**Poisson law for the beam placement error above a charged surface**

**1. Statement**

A beam of electrons travels down the z axis towards the plane z = 0 and is aimed at the point s = (x, y) of that plane. The plane carries a static potential Vs(s), which is zero outside a bounded region. The electron lands at s + d(s), where d is the landing shift to first order in Vs.

Conventions:
- The electron has charge −e with e > 0, and rest mass m.
- The vacuum is the half-space z > 0. Potentials are measured from zero at infinite height.
- U > 0 is the accelerating voltage, so the kinetic energy at infinite height is eU.
- γ = 1 + eU/(mc²) is the Lorentz factor at infinite height.
- ∇ = (∂x, ∂y) is the lateral gradient, and ∇² = ∂x² + ∂y².
- div d = ∂x dx + ∂y dy, and curl d = ∂x dy − ∂y dx.
- r = |s| is the distance from the origin of the plane.

The shift obeys

(1) div d = −K Vs, curl d = 0, d → 0 as r → ∞,

with the beam constant

(2) K = γ / [(γ + 1) U].

In the nonrelativistic limit γ → 1 this becomes K = 1/(2U), and the law reads div d = −Vs/(2U).

The three conditions in (1) determine d uniquely. Their solution is

(3) d(s) = −(K/2π) ∫ Vs(s′) (s − s′)/|s − s′|² d²s′.

For a disc of radius a centred at the origin, with constant potential V0 inside and zero outside, the shift is radial:

(4) d_r = −K V0 r/2 for r ≤ a,
  d_r = −K V0 a²/(2r) for r ≥ a.

The nonrelativistic form of the outer shift is −V0 a²/(4Ur). A negative disc pushes the landing points outwards, and a positive disc draws them inwards.

**2. Premises**

(a) The electron arrives from infinite height at normal incidence. No magnetic field acts on it, and the field of the other beam electrons is left out of the model.

(b) Vs is infinitely differentiable and vanishes outside a bounded region. The disc with a sharp edge is treated as a limit of such potentials.

(c) The potential φ(s, z) in the vacuum is bounded, satisfies Laplace's equation ∇²φ + ∂z²φ = 0, and equals Vs on z = 0. No other electrode is present.

(d) Terms of second and higher order in Vs are dropped.

**3. Proof**

**Step 1. The potential and its bounds.** The Poisson formula for the half-space gives

(5) φ(s, z) = ∫ P(s − s′, z) Vs(s′) d²s′, P(s, z) = z / [2π (r² + z²)^(3/2)].

The kernel P is positive and harmonic. Its integral over the plane is z ∫₀^∞ q dq/(q² + z²)^(3/2) = 1, and its weight gathers at s = 0 as z → 0, so φ takes the boundary value Vs. There is one bounded solution: the difference of two would vanish on z = 0, could be continued to all space as an odd function of z, and would then be a bounded harmonic function, hence constant by Liouville's theorem, and zero.

Two bounds are needed below.

At large height, P is homogeneous in (x, y, z), of degree −2. A derivative of order n is therefore homogeneous of degree −2 − n, and its magnitude is at most C/(r² + z²)^((2+n)/2) ≤ C/z^(2+n), with a constant C that depends on the derivative. Inserted in (5), this shows that every derivative of φ of order n is bounded by a constant times z^(−2−n), uniformly in s.

Near the surface, the substitution s′ → s − s′ in (5) moves the lateral derivatives onto Vs. Since P is positive with integral 1, each lateral derivative of φ is bounded by the maximum of the same derivative of Vs. Laplace's equation then bounds ∂z²φ = −∇²φ, and integration from z = 1 (in any fixed unit of length) downwards bounds ∂zφ for 0 < z ≤ 1.

**Step 2. The equation of the path.** The force on the electron is −e times the electric field, which is +e times the gradient of φ. Let p⊥ be the lateral momentum, p_z the vertical momentum and Γ the Lorentz factor at the current point of the path, whose lateral position is X. Then

dp⊥/dt = e ∇φ, dX/dt = p⊥/(Γm), dz/dt = p_z/(Γm).

Division by dz/dt makes the height z the independent variable:

dp⊥/dz = e Γm ∇φ / p_z, dX/dz = p⊥/p_z.

Without a surface potential the path is X = s, with p⊥ = 0, p_z = −p and Γ = γ, where p is the momentum at infinite height and v = p/(γm) the speed. With the potential present, ∇φ and p⊥ are themselves of first order. The changes of p_z, of Γ and of the position at which ∇φ is taken therefore contribute to the two equations from second order on. With X = s + ξ, the first-order equations are

dp⊥/dz = −(e/v) ∇φ(s, z), dξ/dz = −p⊥/p.

Differentiating the second and inserting the first gives

(6) d²ξ/dz² = K ∇φ(s, z), K = e/(pv).

**Step 3. The beam constant.** From p = γmv and v²/c² = 1 − 1/γ² follows

pv = γmv² = mc² (γ² − 1)/γ = mc² (γ − 1)(γ + 1)/γ.

The definition of U gives mc²(γ − 1) = eU. Hence pv = eU(γ + 1)/γ, and K = e/(pv) takes the form (2). As γ → 1, pv → 2eU and K → 1/(2U).

**Step 4. The landing shift.** The electron arrives undeflected from above, so ξ → 0 and dξ/dz → 0 as z → ∞. The solution of (6) with these conditions is

ξ(z) = K ∫_z^∞ (ζ − z) ∇φ(s, ζ) dζ.

The first derivative of this expression is −K ∫_z^∞ ∇φ dζ, because the factor ζ − z vanishes at the lower limit. The second derivative is K ∇φ(s, z), as (6) demands. By Step 1, |∇φ| is bounded by a constant times ζ^(−3), so the integrals converge and both conditions at infinity hold. Two solutions of (6) differ by a linear function of z, and the conditions at infinity make that function zero.

The electron lands where z = 0. The landing shift is therefore

(7) d(s) = K ∫₀^∞ ζ ∇φ(s, ζ) dζ.

The weight ζ is a lever arm: a deflection at height ζ acts over the remaining distance ζ.

The gradient in (7) has to stand under the integral. At large height (5) gives φ ≈ Q/(2πζ²), with Q = ∫ Vs d²s, so that ∫ ζφ dζ diverges logarithmically if Q ≠ 0. The integral (7) itself converges.

**Step 5. The divergence.** Second derivatives of φ are bounded by a constant times ζ^(−4) at large height. The second lateral derivatives are also bounded near the surface. The lateral derivative of (7) may thus be taken under the integral:

div d = K ∫₀^∞ ζ ∇²φ dζ = −K ∫₀^∞ ζ ∂ζ²φ dζ,

where the second form uses Laplace's equation. Integration by parts gives

∫₀^∞ ζ ∂ζ²φ dζ = [ζ ∂ζφ − φ]₀^∞.

At the upper limit both terms vanish, since ∂ζφ is bounded by a constant times ζ^(−3) and φ by a constant times ζ^(−2). At the lower limit ζ ∂ζφ vanishes because ∂ζφ is bounded there, and φ equals Vs. The bracket is 0 − (−Vs) = Vs. Therefore

div d = −K Vs.

The law is local although the force is not: the field above a point depends on the potential of the whole plane, but the height-weighted sum of its lateral divergence depends on the potential at that point.

**Step 6. The curl.** By the same bounds,

curl d = K ∫₀^∞ ζ (∂x∂yφ − ∂y∂xφ) dζ = 0,

because the mixed derivatives of φ commute.

**Step 7. The integral form.** Write q = |s − s′|. The lateral gradient of (5) is

∇φ(s, z) = −(3z/2π) ∫ Vs(s′) (s − s′)/(q² + z²)^(5/2) d²s′.

Inserted in (7), this leaves a height integral, which the substitution z = q tan θ evaluates:

∫₀^∞ z² dz/(q² + z²)^(5/2) = (1/q²) ∫₀^(π/2) sin²θ cos θ dθ = 1/(3q²).

The factor 3 cancels, and (3) results. The order of integration may be exchanged by Fubini's theorem: with absolute values the height integral leaves |Vs(s′)|/q, up to a constant factor, and 1/q is integrable over a bounded region of the plane.

The decay of d follows from (3). For any two nonzero vectors A and B of the plane,

|A/|A|² − B/|B|²|² = 1/|A|² + 1/|B|² − 2(A·B)/(|A|²|B|²) = |A − B|²/(|A|²|B|²).

With A = s − s′ and B = s, the vector (s − s′)/q² differs from s/r² by a vector of length |s′|/(qr). Since s′ stays in a bounded region, this length falls as 1/r², and

d(s) = −K Q s/(2πr²) + terms of order 1/r².

Thus d → 0 as r → ∞, and the leading far shift depends on the surface potential through its area integral Q alone.

**Step 8. Uniqueness.** Let w be the difference of two smooth fields that satisfy (1). Then div w = 0, curl w = 0 and w → 0 at infinity. The identities

∇²w_x = ∂x(div w) − ∂y(curl w), ∇²w_y = ∂y(div w) + ∂x(curl w)

show that both components are harmonic in the whole plane. A harmonic function that tends to zero at infinity is zero by the maximum principle. Hence w = 0, and (3) is the solution of (1). This completes the proof of the general law.

**4. Radially symmetric potentials and the disc**

Let Vs depend on r alone. A rotation about the origin leaves Vs unchanged, so by (3) it carries the field d into itself. The radial component d_r and the tangential component d_t therefore depend on r alone.

Stokes' theorem on the circle of radius r gives 2πr d_t = 0, since curl d = 0. The shift is radial. The divergence theorem on the same circle gives 2πr d_r = −K ∫₀^r Vs(u) 2πu du, or

(8) d_r(r) = −(K/r) ∫₀^r Vs(u) u du.

A concentric ring of potential thus causes no shift at points inside its inner radius.

For the disc, take a smooth profile that equals V0 for r ≤ a − w, equals zero for r ≥ a, and lies between these values in the rim of width w. Its integral in (8) differs from that of the sharp disc by at most |V0| a w, which vanishes as w → 0. In this limit

∫₀^r Vs(u) u du = V0 r²/2 for r ≤ a, and V0 a²/2 for r ≥ a.

Division by r and multiplication by −K give (4). The two branches agree at r = a. The magnitude of the shift rises linearly up to the rim and falls as 1/r beyond it, so its largest value is K|V0|a/2, at r = a.

Inside the disc, a point aimed at radius r lands at r(1 − KV0/2). A written pattern is thus scaled there by one factor in all directions. To first order its area changes by the fraction −KV0, which is the value of div d.

**5. A smooth spot in closed form**

A second potential tests the law without use of the integral form (3). Let b > 0 be a length and

φ = V0 b² (z + b)/[r² + (z + b)²]^(3/2).

This is the field of a point dipole at depth b below the plane. It is harmonic for z > 0, and its surface value is

Vs = V0 b³/(r² + b²)^(3/2).

This Vs extends over the whole plane, but ∂φ/∂r falls as z^(−4) at large height, so (7) applies as derived in Steps 2 to 4. With Z = z + b,

∂φ/∂r = −3V0 b² r Z/(r² + Z²)^(5/2) = V0 b² r ∂z (r² + Z²)^(−3/2).

Integration by parts in (7) has vanishing boundary terms and gives

d_r = −K V0 b² r ∫_b^∞ dZ/(r² + Z²)^(3/2).

An antiderivative of the integrand is Z/[r² (r² + Z²)^(1/2)], so

(9) d_r = −(K V0 b²/r) [1 − b/(r² + b²)^(1/2)].

The divergence of a radial field is (1/r) d(r d_r)/dr. Since the derivative of −b/(r² + b²)^(1/2) is br/(r² + b²)^(3/2), the result is

div d = −K V0 b³/(r² + b²)^(3/2) = −K Vs,

in agreement with (1).

**6. Numerical illustration**

A disc of radius a = 100 µm is held at V0 = −1 V on a plane that is otherwise at zero potential. The accelerating voltage is U = 50 kV.

The Lorentz factor is γ = 1 + eU/(mc²) = 1.0978. By (2), the relativistic constant K exceeds 1/(2U) by the factor 2γ/(γ + 1) = 1.047.

At the rim, r = a, the nonrelativistic formula gives

d_r = −V0 a/(4U) = 0.500 nm.

The relativistic factor raises this to

d_r = −K V0 a/2 = 0.523 nm.

The shift is positive, so the electrons land farther from the centre than aimed. At twice the rim radius the outer branch of (4) gives half the rim value, 0.262 nm.

The landing shift at the rim, d_r(a), is plotted against the accelerating voltage U, with a = 100 µm and V0 = −1 V held fixed. Both forms fall as U rises; they nearly coincide at the low-voltage end and separate towards high voltage, where the nonrelativistic formula increasingly underestimates the shift.

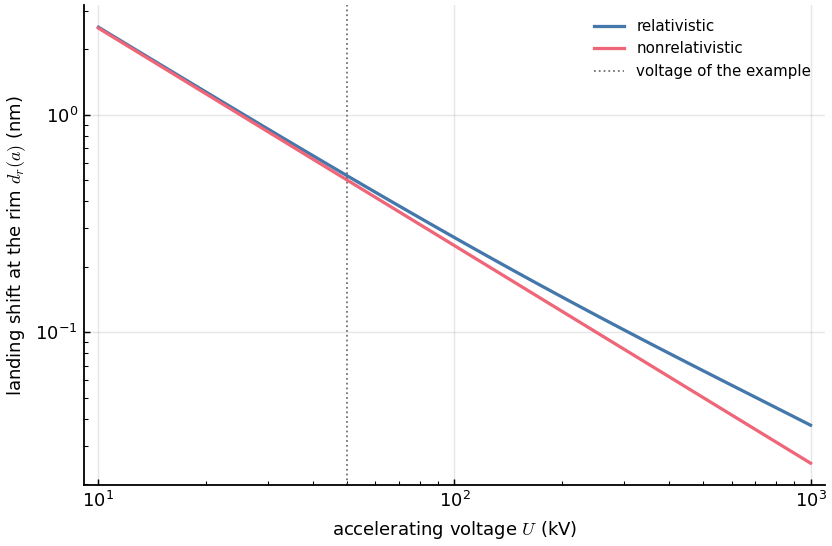

